\section*{When the anisotropy ratio depends on frequency}

\textbf{Student.} For an axial molecule above a surface, I have
\begin{equation}
C_3(\theta)=C_3\left[1+\frac{\Delta\alpha}{6\bar\alpha}\,P_2(\cos\theta)\right],
\label{static}
\end{equation}
where $\theta$ is the angle between the axis and the surface normal. I put in static polarisabilities. Dispersion involves a whole range of frequencies, so why may I do that?

\textbf{Lecturer.} You may if $\Delta\alpha/\bar\alpha$ is the same at every imaginary frequency. Let us find the line where that is used. Here $\Delta\alpha=\alpha_\parallel-\alpha_\perp$ and $\bar\alpha=(\alpha_\parallel+2\alpha_\perp)/3$, both as polarisability volumes, and the energy is $U=-C_3(\theta)/z^3$. The premises are a rigid point-dipole molecule in its ground state, zero temperature, no retardation, and a flat, isotropic, local dielectric with vacuum above it.

A dipole $\mathbf p$ at height $z$ feels the field of its image,
\begin{equation}
\mathbf E=\frac{g}{4\pi\varepsilon_0\,(2z)^3}\,(p_x,\;p_y,\;2p_z),\qquad g=\frac{\varepsilon-1}{\varepsilon+1}.
\label{image}
\end{equation}
To first order in the polarisability, the nonretarded Casimir--Polder formula multiplies this response by that of the molecule and integrates over imaginary frequency $i\xi$:
\begin{equation}
C_3(\theta)=\frac{\hbar}{16\pi}\int_0^\infty g(i\xi)\left[\alpha_{xx}+\alpha_{yy}+2\alpha_{zz}\right]d\xi .
\label{cp}
\end{equation}

\textbf{Student.} The factor 2 on $\alpha_{zz}$ is where orientation comes in?

\textbf{Lecturer.} Yes. The trace is $3\bar\alpha$ at any angle, and $\alpha_{zz}=\alpha_\perp+\Delta\alpha\cos^2\theta=\bar\alpha+\frac23\Delta\alpha\,P_2$. The bracket is therefore $4\bar\alpha+\frac23\Delta\alpha\,P_2$, and
\begin{equation}
C_3(\theta)=C_3\left[1+\frac{\Gamma}{6}P_2(\cos\theta)\right],\qquad
\Gamma=\frac{\int_0^\infty g\,\Delta\alpha\,d\xi}{\int_0^\infty g\,\bar\alpha\,d\xi},
\label{general}
\end{equation}
with $C_3=(\hbar/4\pi)\int_0^\infty g\,\bar\alpha\,d\xi$. So far nothing has been assumed about the ratio.

\textbf{Student.} Then the assumption has nothing to do with the $P_2$ shape?

\textbf{Lecturer.} Right. It enters one step later. Write $\rho(i\xi)=\Delta\alpha(i\xi)/\bar\alpha(i\xi)$. If $\rho$ is constant, it comes out of the upper integral, the integrals cancel, and $\Gamma=\rho(0)\equiv\rho_0$. That is equation (\ref{static}). If $\rho$ varies, $\Gamma$ is its average with weight $g\bar\alpha$.

\textbf{Student.} An average could still land on $\rho_0$. Show me that it moves.

\textbf{Lecturer.} Give each response one resonance:
\begin{equation}
\alpha_j(i\xi)=\frac{a_j}{1+\xi^2/\omega_j^2}\quad(j=\parallel,\perp),\qquad
g(i\xi)=\frac{g_0}{1+\xi^2/\omega_s^2}.
\label{model}
\end{equation}
In this model $\rho$ is constant exactly when $\omega_\parallel=\omega_\perp$. The integral needed is
\begin{equation}
\int_0^\infty\frac{d\xi}{(1+\xi^2/\omega_j^2)(1+\xi^2/\omega_s^2)}=\frac{\pi}{2}\,\omega_s f_j,\qquad
f_j=\frac{\omega_j}{\omega_j+\omega_s},
\label{integral}
\end{equation}
which gives, with $r=f_\parallel/f_\perp$,
\begin{equation}
\Gamma=\frac{3(a_\parallel r-a_\perp)}{a_\parallel r+2a_\perp}.
\label{closed}
\end{equation}

Now drop the assumption gently. Put $\omega_\parallel=\omega_\perp(1-\eta)$ and keep the first power of $\eta$. Then
\begin{equation}
r=1-\eta S+O(\eta^2),\qquad S=\frac{\omega_s}{\omega_\perp+\omega_s}.
\end{equation}
At $r=1$ the slope of (\ref{closed}) is $d\Gamma/dr=9a_\parallel a_\perp/(a_\parallel+2a_\perp)^2$. With $\bar a=(a_\parallel+2a_\perp)/3$ this is $a_\parallel a_\perp/\bar a^2$, so
\begin{equation}
\Gamma=\rho_0-\eta\,S\,\frac{a_\parallel a_\perp}{\bar a^{2}}+O(\eta^2).
\label{first}
\end{equation}

\textbf{Student.} Surely a nearly isotropic molecule gets a small correction, since there is little anisotropy to correct?

\textbf{Lecturer.} Test it with $a_\parallel=a_\perp$. Then $\rho_0=0$, but (\ref{first}) gives $\Gamma=-\eta S$ to first order. Equation (\ref{static}) predicts no preferred orientation, while for small positive $\eta$ the model molecule prefers to lie flat. The correction follows the difference in resonance frequency, and it survives when the static anisotropy is zero.

\textbf{Student.} And what does the surface do? It appears in $S$ alone.

\textbf{Lecturer.} It decides how much of the spectrum is sampled. For $\omega_s/\omega_\perp\to0$ the surface responds at frequencies where $\rho$ still equals $\rho_0$, so $S\to0$ and the static ratio is recovered. For $\omega_s/\omega_\perp\to\infty$, $S\to1$ and the frequency difference counts in full.

\textbf{Student.} Fine. Now CO$_2$ on SiO$_2$. Is it a large effect or not?

\textbf{Lecturer.} Take a model of that kind: a rigid axial molecule above an oxide, with every parameter assumed. The results then belong to the model. Assume $a_\parallel=4$ and $a_\perp=2$ in \AA$^3$, $\hbar\omega_\perp=14$ eV, $\hbar\omega_s=16$ eV, $g_0=0.35$ and $\eta=0.1$. The quantities in question are:

\begin{center}
\begin{tabular}{lc}
Static ratio $\rho_0$ & 0.750 \\
$\Gamma$ to first order, (\ref{first}) & 0.690 \\
$\Gamma$ in full, (\ref{closed}) & 0.685 \\
\end{tabular}
\end{center}

The first-order correction lowers the orientation coefficient by 8.0\% of its static value; the full model lowers it by 8.6\%.

\textbf{Student.} A percentage of a small term. What is it in energy?

\textbf{Lecturer.} Compare upright, $P_2=1$, with flat, $P_2=-\frac12$:
\begin{equation}
U(\pi/2)-U(0)=\frac{C_3\,\Gamma}{4z^3},\qquad
C_3=\frac{\hbar\omega_s g_0}{24}\left(a_\parallel f_\parallel+2a_\perp f_\perp\right).
\label{energy}
\end{equation}
The model has $C_3=0.847$ eV\,\AA$^3$. At an assumed height of 0.35 nm, $C_3/z^3$ is 19.7 meV. The upright orientation is favoured by 3.38 meV. With the same $C_3$, the static ratio would have given 3.70 meV, so it overstates the preference by 0.32 meV.

\textbf{Student.} You chose $\eta$ positive. With the other sign the static ratio would understate it.

\textbf{Lecturer.} Yes, (\ref{first}) is odd in $\eta$ at this order. The sign has to come from the two polarisabilities at imaginary frequency; their static values do not contain it.

\textbf{Student.} Could the frequency dependence turn the molecule over altogether?

\textbf{Lecturer.} That needs $\Gamma=0$, which is outside the first-order formula, so use (\ref{closed}). The condition $a_\parallel f_\parallel=a_\perp f_\perp$ gives
\begin{equation}
\omega_\parallel=\frac{a_\perp\,\omega_\perp\,\omega_s}{a_\parallel(\omega_\perp+\omega_s)-a_\perp\omega_\perp}.
\end{equation}
With the other parameters fixed, $\hbar\omega_\parallel$ would have to fall to 4.87 eV, against the 12.6 eV used here. Below that value the dispersion term of the model favours the flat orientation, although $a_\parallel>a_\perp$.

The full $\Gamma$ bends below its first-order line as $\eta$ grows and crosses zero at $\eta=0.652$, where the first-order line is still positive; for negative $\eta$ both lie above the static ratio. Plotted against $\eta$ are (\ref{closed}), (\ref{first}) and the constant $\rho_0$, with $a_\parallel=4$ and $a_\perp=2$ in \AA$^3$, $\hbar\omega_\perp=14$ eV and $\hbar\omega_s=16$ eV held fixed.

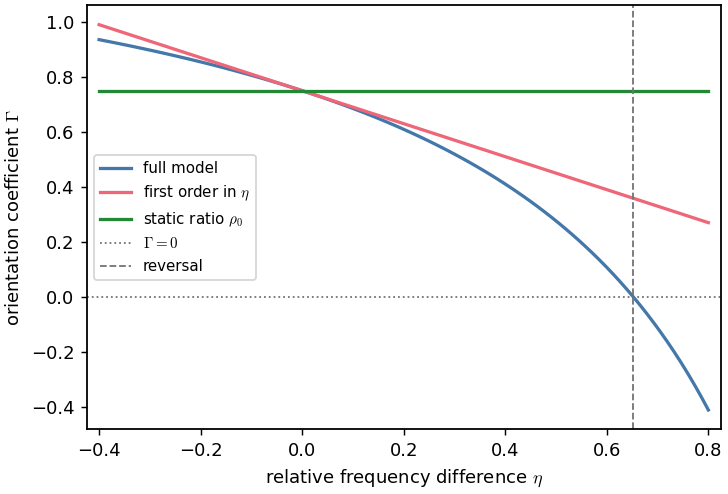

\textbf{Student.} So I keep the $P_2$ and replace the static ratio by $\Gamma$.

\textbf{Lecturer.} Under the premises we listed, yes: $\Gamma$ is the ratio of two integrals, and it reduces to $\rho_0$ when $\rho$ is constant.